# The missing variance in the canonical timing of a 32-bit adder

**The attempt worked below is wrong.** It finds the correct mean and sensitivities of the longest path delay, and then assumes that the sensitivities also give the correct variance. At each prompt, predict the next step before reading on.

## Premises

Finitely many paths have delays in the canonical form

$$D_i=m_i+\sum_k a_{ik}X_k ,$$

where $m_i$ and $a_{ik}$ are constants and the $X_k$ are independent Gaussians of zero mean and unit variance. No two paths have identical forms. The difference of two delays is then either a nonzero constant or a Gaussian of nonzero variance, so ties have probability zero.

Let $M=\max_i D_i$, and let $J_i$ be 1 when path $i$ is longest and 0 otherwise. The **criticality** of path $i$ is $T_i=E[J_i]$, the probability that it is longest. The $J_i$ sum to one with probability one, so $\sum_i T_i=1$. Write $\varphi$ and $\Phi$ for the standard normal density and distribution function, and $Q=1-\Phi$.

The model adder has $N$ = 32 sum bits, with one path assumed for each:

$$D_i=m+gX_0+sX_i,\qquad i=1,\dots,N .$$

All paths share $X_0$, and each has a private source $X_i$. The assumed parameters are $m$ = 200 ps, $g$ = 4 ps and $s$ = 8 ps; the numerical results belong to this model. We seek the time budget $t$ that $M$ exceeds with probability $p_0=Q(z)$. For $z$ = 4, this target is 3.17 × 10⁻⁵.

## The criticality theorem

> **Predict.** If one mean $m_i$ rises slightly, how much does $E[M]$ rise?

Away from ties, $M$ follows the longest path, so $\partial M/\partial m_i=J_i$. The change in $M$ is no larger in magnitude than the change in $m_i$, so dominated convergence lets us differentiate under the expectation:

$$\frac{\partial E[M]}{\partial m_i}=T_i . \tag{1}$$

Likewise $\partial M/\partial X_k=\sum_i J_i a_{ik}$ away from ties. Since $\varphi'(x)=-x\varphi(x)$, integration by parts in $X_k$ gives $E[X_kM]=E[\partial M/\partial X_k]$. The boundary terms vanish because $M$ is continuous, piecewise linear and of at most linear growth. Hence

$$c_k\equiv\operatorname{cov}(M,X_k)=\sum_i T_i\,a_{ik} . \tag{2}$$

## The wrong attempt

**Step 1.** For the adder, $M=m+gX_0+sY$ with $Y=\max(X_1,\dots,X_N)$. Independence gives $P(Y\le y)=\Phi(y)^N$, so the density and mean of $Y$ are

$$f(y)=N\varphi(y)\Phi(y)^{N-1},\qquad \mu_N=\int_{-\infty}^{\infty} y\,f(y)\,dy .$$

Quadrature gives $\mu_N$ = 2.070, and $E[M]=m+s\mu_N$ = 216.6 ps.

**Step 2.** By symmetry $T_i=1/N$. Equation (2) gives $c_0=g$ and $c_k=s/N$ for $k=1,\dots,N$.

**Step 3.** Form the linear expression

$$L=E[M]+\sum_k c_kX_k,\qquad \sigma_L^2=\operatorname{var}L=\sum_k c_k^2=g^2+\frac{s^2}{N} .$$

Its standard deviation is $\sigma_L$ = 4.24 ps.

**Step 4.** $L$ has the same mean as $M$ and the same covariance with every source, so take $\operatorname{var}M=\sum_k c_k^2$.

**Step 5.** Since $\operatorname{cov}(M,L)=\sum_k c_k^2$ and the means agree,

$$E[(M-L)^2]=\operatorname{var}M-\sum_k c_k^2 . \tag{3}$$

By Step 4 this vanishes. Then $M=L$ with probability one, $M$ is Gaussian, and the budget is $t_w=E[M]+z\sigma_L$.

**Wrong answer:** $t_w$ = 233.5 ps, with a claimed miss probability of 3.17 × 10⁻⁵.

## The symptom

> **Predict.** Can the whole adder miss the budget less frequently than one of its paths does?

It cannot: $M\ge D_1$, so $P(M>t)\ge P(D_1>t)$ for every $t$. The delay $D_1$ is Gaussian with mean $m$ and variance $g^2+s^2$, so

$$P(D_1>t_w)=Q\!\left(\frac{t_w-m}{\sqrt{g^2+s^2}}\right).$$

This equals 8.89 × 10⁻⁵, which is 2.8 times the probability claimed for all 32 paths together. The attempt contradicts itself.

## The faulty line

> **Predict.** Which step does not follow from the premises?

It is **Step 4**. Equation (2) fixes the covariances of $M$ with the sources. Adding to $L$ any zero-mean quantity uncorrelated with all the $X_k$ leaves these covariances and the mean unchanged, yet adds its own variance. The identity (3) is sound, but setting it to zero amounts to assuming that the maximum is linear.

## The mended derivation

Keep the remainder $R=M-L$. It has zero mean, and (2) gives $\operatorname{cov}(R,X_k)=c_k-c_k=0$. It is therefore uncorrelated with $L$, and

$$\boxed{\operatorname{var}M=\sum_k c_k^2+r^2,\qquad r^2=E[R^2]\ge0 .} \tag{4}$$

> **Predict.** When does the residual $r$ vanish?

If $r=0$, the continuous functions $M$ and $L$ agree everywhere. A path with $T_i>0$ is longest on an open set of source values; there $D_i=L$, so its form is identical to $L$. Two such paths would be identical to each other, which the premises exclude. Conversely, if one path has $T_i=1$, then $M$ is that path's linear form. Thus $r=0$ if and only if one path has criticality one. Otherwise Step 4 underestimates the variance.

> **Predict.** What does $L$ leave out when there are two balanced paths?

For $N=2$,

$$Y=\tfrac12(X_1+X_2)+\tfrac12|X_1-X_2| .$$

The first term is the linear part. The second has mean $1/\sqrt\pi$ and mean square $1/2$. It is unchanged when both sources change sign, so it is uncorrelated with each. $L$ keeps its mean and drops its fluctuation, which gives $r^2=s^2(1/2-1/\pi)$.

For general $N$, the independence of $X_0$ and $Y$ gives

$$\sigma_M^2=\operatorname{var}M=g^2+s^2v_N,\qquad v_N=\int_{-\infty}^{\infty}(y-\mu_N)^2f(y)\,dy ,$$

and (4) yields

$$r^2=s^2\left(v_N-\frac1N\right). \tag{5}$$

The mended canonical form is

$$\hat M=E[M]+\sum_k c_kX_k+rZ ,$$

with $Z$ a new unit Gaussian independent of the $X_k$. It has the mean, the source covariances and the variance of $M$.

## The size of the error

For the adder, $v_N$ = 0.242, where the attempt used $1/N$ = 0.0312. Equation (5) gives $r$ = 3.67 ps. The variance is 31.5 ps², of which the linear form holds 18 ps². The slip loses 43% of the variance and makes the standard deviation 24% too small.

> **Predict.** Does the budget $E[M]+z\sigma_M$ from the mended form meet the target?

To decide, condition on $X_0=x$. The paths are then independent, so

$$P(M>t)=\int_{-\infty}^{\infty}\varphi(x)\left[1-\Phi\!\left(\frac{t-m-gx}{s}\right)^{N}\right]dx . \tag{6}$$

| Budget taken from | Standard deviation (ps) | Budget (ps) | Miss probability from (6) |
|---|---|---|---|
| $L$, without residual (wrong) | 4.24 | 233.5 | 0.00279 |
| $\hat M$, with residual | 5.61 | 239.0 | 2.08 × 10⁻⁴ |
| $M$, by solving (6) for $p_0$ | 5.61 | 242.5 | 3.17 × 10⁻⁵ |

The wrong budget is 9.0 ps too short, and the model adder misses it 88 times as frequently as claimed. Restoring the residual recovers 5.5 ps, but the miss probability is still 6.6 times the target. Since $\hat M$ and $M$ share their mean and variance, the remaining 3.5 ps comes from the non-Gaussian shape of $M$. The residual mends the variance, and the full distribution (6) sets the budget at 242.5 ps.

Conditioning on $X_0$ gave the miss probability (6), plotted here against the budget $t$ beside the Gaussian tails of $L$, $\hat M$ and one path $D_1$, for $N$ = 32, $m$ = 200 ps, $g$ = 4 ps and $s$ = 8 ps. The curves for $L$, $\hat M$ and $M$ cross the target $p_0$ at the three budgets of the table, and the true tail falls more slowly than that of either canonical form. At $t_w$ the tail of $L$ already lies below that of a single path, which the tail of a maximum can never do.

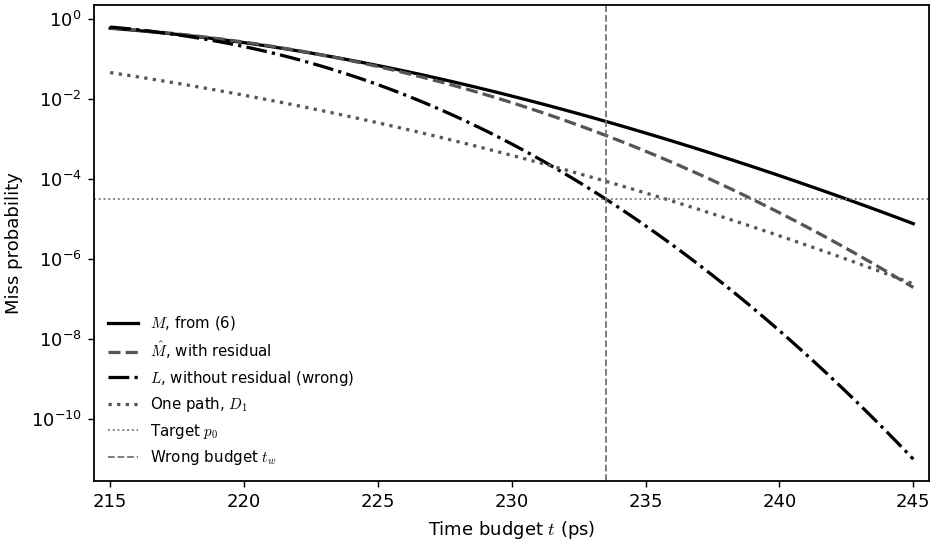

